# Response of a 32-bit in-DRAM addition to changes of length, timing, operands and bitline

## Question

A DRAM subarray adds two unsigned 32-bit numbers in each of its columns. The bits of a number lie below one another in one column, and the addition proceeds from the least significant bit upwards. One condition at a time is then changed: the word length, the duration of a row operation, the operands, the initial carry, or the bitline capacitance. What are the sign and size of the effect on the duration $T$ of the addition and on the probability $F$ that at least one of its majority operations gives a wrong value?

## Result used

Let $\mathrm{MAJ}(x,y,z)$ be the value held by at least two of three bits, and let a bar denote the complement. For operand bits $a,b$ and incoming carry $c$, define

$$K=\mathrm{MAJ}(a,b,c),\qquad M=\mathrm{MAJ}(a,b,\bar c),\qquad S=\mathrm{MAJ}(\bar K,c,M).$$

Then $K$ is the outgoing carry and $S$ the sum bit. The first claim holds because a carry arises when at least two of the three bits are 1. Three cases prove the second:

| Case | $K$ | $M$ | Inputs of the third majority | $S$ | Unanimous majority |
|---|---|---|---|---|---|
| $a\neq b$ | $c$ | $\bar c$ | $\bar c,\ c,\ \bar c$ | $\bar c$ | none |
| $a=b=c$ | $c$ | $c$ | $\bar c,\ c,\ c$ | $c$ | the one for $K$ |
| $a=b=\bar c$ | $\bar c$ | $\bar c$ | $c,\ c,\ \bar c$ | $c$ | the one for $M$ |

In each row $S=a\oplus b\oplus c$, so $a+b+c=S+2\,\mathrm{MAJ}(a,b,c)$. With bit index $i$ and $c_{i+1}=K_i$, multiplication by $2^i$ and summation over $i=0,\dots,n-1$ make the intermediate carries cancel:

$$\sum_i 2^i(a_i+b_i)+c_0=\sum_i 2^iS_i+2^n c_n .$$

The ripple addition thus uses $3n$ majority operations, here 96.

The last column of the table gives a second count. Call a majority *split* if its inputs disagree. A bit position has three split majorities if $a\neq b$ and two if $a=b$, whatever the carry. If the operands differ in $H$ positions, the addition contains

$$N_s=2n+H$$

split majorities and $n-H$ unanimous ones.

## Model of the subarray

**Row operations.** A majority operation connects three rows to the bitlines together and leaves its result in all three. A copy activates a source row and then writes a destination row. Compute rows $T_0,T_1,T_2$ and $U_0,U_1,U_2$ are provided. The cells of $T_2$ can also be connected to the complementary bitline, so a copy into $T_2$ can store the complement. At the start of each bit position, $U_2$ holds $c$. The sequence is:

1. Copy $a$ to $T_0$, $b$ to $T_1$, and the complement of $U_2$ to $T_2$.
2. Take the majority of the $T$ rows, which then hold $M$.
3. Copy $U_2$, which is $c$, to $T_1$. Copy $a$ to $U_0$ and $b$ to $U_1$.
4. Take the majority of the $U$ rows, which then hold $K$.
5. Copy the complement of $U_2$, which is $\bar K$, to $T_2$.
6. Take the majority of the $T$ rows, which then hold $S$, and copy $T_0$ to the result row.

Row $U_2$ now holds the carry for the next position. Each position takes three majorities and eight copies, two of them complementing. One further copy sets the initial carry and one stores the final carry. With durations $t_M$ for a majority and $t_C$ for either kind of copy, and with the operations performed one after another,

$$T=n(3t_M+8t_C)+2t_C .$$

The assumed durations are $t_M=$ 50 ns and $t_C=$ 80 ns. They give $T=$ 25.4 µs.

**Faults.** The bitline of capacitance $C_b$ is precharged to $V/2$. Each of the three cells has capacitance $C_s$ and is charged to $V$ for a 1 or to zero for a 0. If $k$ cells hold a 1, charge conservation gives the final bitline voltage $V_f$ through

$$\frac{C_bV}{2}+kC_sV=(C_b+3C_s)V_f .$$

The deviation from the precharge level is therefore

$$V_f-\frac V2=(2k-3)\,\delta,\qquad \delta=\frac{C_sV}{2(C_b+3C_s)} .$$

A split majority has a signal of magnitude $\delta$, a unanimous one $3\delta$. The sense amplifier decides by the sign of the signal plus Gaussian noise of zero mean and standard deviation $\sigma$, drawn independently in each majority operation. Copies are taken as faultless. The fault probabilities of split and unanimous majorities are

$$p=\tfrac12\,\mathrm{erfc}\frac{z}{\sqrt2},\qquad p_3=\tfrac12\,\mathrm{erfc}\frac{3z}{\sqrt2},\qquad z=\frac{\delta}{\sigma}.$$

Until the first fault all rows hold their correct values, so the counts above apply. Hence

$$F=1-(1-p)^{2n+H}(1-p_3)^{n-H}.$$

The assumed values are $V=$ 1.2 V, $C_s=$ 20 fF, $C_b=$ 100 fF and $\sigma=$ 20 mV. They give $\delta=$ 75 mV and $z=$ 3.75. The fault probabilities are $p=$ 8.84 × 10⁻⁵ and $p_3=$ 1.16 × 10⁻²⁹. The reference operands differ in $H=$ 16 positions, so $N_s=$ 80 and $F=$ 0.705 %.

All numerical results below belong to this model. Each change starts again from the reference case.

## Change 1: the word length doubles

The length goes from 32 to 64 bits, and $H$ doubles with it.

**Reasoning.** Every bit position costs the same, so the number of majorities doubles. The two copies at the ends do not double, so $T$ grows by slightly less than a factor of two. For the faults, the longer addition has twice as many majorities of each kind. It is fault-free with the square of the former probability, so $F$ rises, also by less than a factor of two.

**Calculation.** The majority count becomes 192. The duration is

$$T'=T+n(3t_M+8t_C),$$

or 50.7 µs, which is 1.9937 times the reference. From $1-F'=(1-F)^2$ follows

$$F'=F\,(2-F),$$

or 1.40 %, a factor of 1.993.

## Change 2: one kind of row operation becomes twice as fast

First $t_M$ is halved at fixed $t_C$, then $t_C$ at fixed $t_M$. The noise and the signal stay as they were.

**Reasoning.** Both changes shorten the addition and leave $F$ alone, since $F$ contains no duration. The logic is counted in majorities, but the time is shared with the copies that supply their operands. A bit position spends 150 ns in majorities and 640 ns in copies. Faster copies therefore save more.

**Calculation.** $T$ is linear in both durations. Its shares are

$$w_M=\frac{3n\,t_M}{T},\qquad w_C=\frac{(8n+2)\,t_C}{T},\qquad w_M+w_C=1,$$

with $w_M=$ 0.189 and $w_C=$ 0.811. Halving a duration removes half of its share:

- Halving $t_M$ changes $T$ by −9.43 %, to 23.0 µs.
- Halving $t_C$ changes $T$ by −40.6 %, to 15.1 µs.

The second saving is 4.30 times the first. Even majorities of zero duration would leave 81.1 % of the reference time.

## Change 3: the operands become complements of each other

The second operand is replaced by the complement of the first, so $H$ rises from 16 to 32.

**Reasoning.** The sequence of row operations does not depend on the data, so $T$ stays the same. The faults do depend on the data. Each position that changes from equal to unequal bits turns one unanimous majority into a split one and reduces its signal from $3\delta$ to $\delta$. Thus $F$ rises. An additional split majority adds a first fault only in runs that were fault-free before it, so $F$ grows less than in proportion to $N_s$.

**Calculation.** The number of split majorities rises from 80 to $3n=$ 96, a factor of 1.20. With no unanimous majority left,

$$F'=1-(1-p)^{3n},$$

or 0.845 %. This is 1.199 times the reference, just below the ratio of the counts.

## Change 4: the initial carry is 1 instead of 0

The first copy into $U_2$ now comes from a row of ones, and the array computes the sum of the operands plus 1.

**Reasoning.** The new carry can run through many positions and change many sum bits. The duration is nevertheless the same, because a copy of ones replaces a copy of zeros. For $F$, consider a position whose carry has changed. If $a\neq b$, all three majorities are split before and after. If $a=b$, the unanimous majority moves from $K$ to $M$ or back, and their number remains one.

**Calculation.** Neither $T$ nor $N_s=2n+H$ contains a carry. Hence

$$T'-T=0,\qquad F'-F=0 .$$

The effect is zero for every pair of operands. What changes is which majority in a position of equal bits has the large signal.

## Change 5: the bitline capacitance rises

$C_b$ goes from 100 fF to 120 fF, with the durations and the noise held fixed.

**Reasoning.** $T$ is unchanged. The cells share their charge with a larger capacitance, so $\delta$ falls and $F$ rises. The signal changes by the modest factor

$$\frac{\delta'}{\delta}=\frac{C_b+3C_s}{C_b'+3C_s},$$

which is 0.889. The fault probability responds more strongly, because it is the tail of a Gaussian. With $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$, integration by parts gives

$$p=\int_z^\infty\varphi\,dx=\frac{\varphi(z)}{z}-\int_z^\infty\frac{\varphi}{x^2}\,dx .$$

The last integral is positive and smaller than $\varphi(z)/z^3$, since $1/x^2\le x/z^3$ for $x\ge z$ and $\int_z^\infty x\varphi\,dx=\varphi(z)$. Therefore

$$\frac{\varphi(z)}{z}\left(1-\frac1{z^2}\right)<p<\frac{\varphi(z)}{z}.$$

With $z'=\delta'/\sigma$ and

$$E=\frac{z}{z'}\,e^{(z^2-z'^2)/2},$$

these bounds confine the response to

$$E\left(1-\frac1{z'^2}\right)<\frac{p'}{p}<\frac{E}{1-1/z^2}.$$

Here $z'=$ 3.33 and $E=$ 4.92, so $p$ must rise by a factor between 4.48 and 5.30.

**Calculation.** The complementary error function gives $p'=$ 4.29 × 10⁻⁴, a factor of 4.85, which lies within the predicted interval. The probability of a fault in the addition becomes $F'=$ 3.37 %, a factor of 4.79.

All three curves climb far more between the two marked capacitances than they differ from one another. They show $F$ on a logarithmic scale against $C_b$ for operands that differ in no position, in 16 positions and in all 32, with $V=$ 1.2 V, $C_s=$ 20 fF and $\sigma=$ 20 mV held fixed. The choice of operands shifts the fault probability only modestly, whereas the bitline capacitance acts through the Gaussian tail.

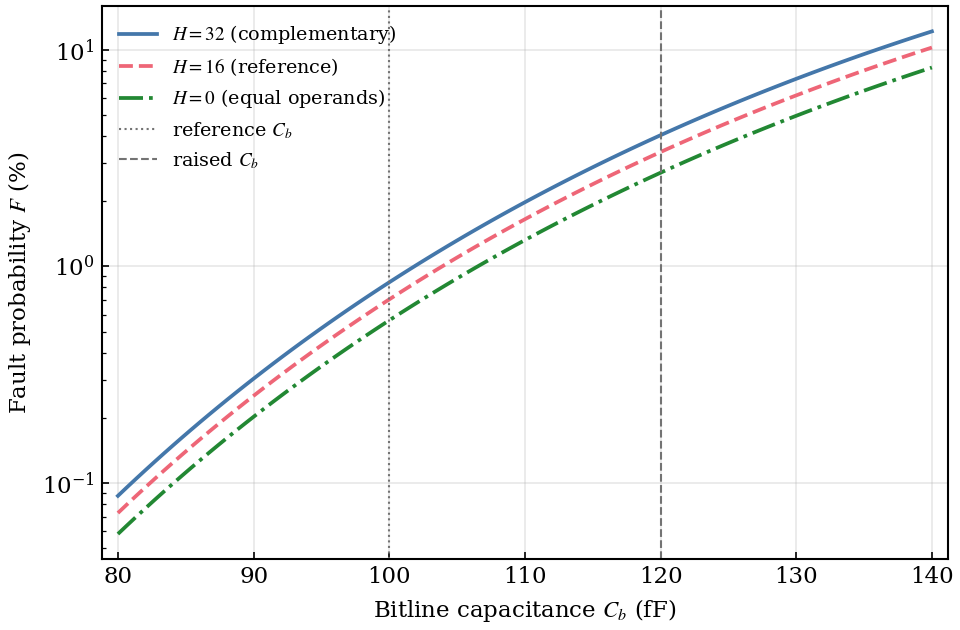

## Summary of the responses

| Change | $T'/T$ | $F'/F$ |
|---|---|---|
| Word length and $H$ doubled | 1.9937 | 1.993 |
| $t_M$ halved | 0.906 | 1 |
| $t_C$ halved | 0.594 | 1 |
| Operands made complementary | 1 | 1.199 |
| Initial carry 1 | 1 | 1 |
| $C_b$ raised to 120 fF | 1 | 4.79 |

The $3n$ majorities and their copies fix the duration independently of the data. The division of these majorities into $2n+H$ split and $n-H$ unanimous ones makes the fault probability depend on the operands through the number of positions in which they differ.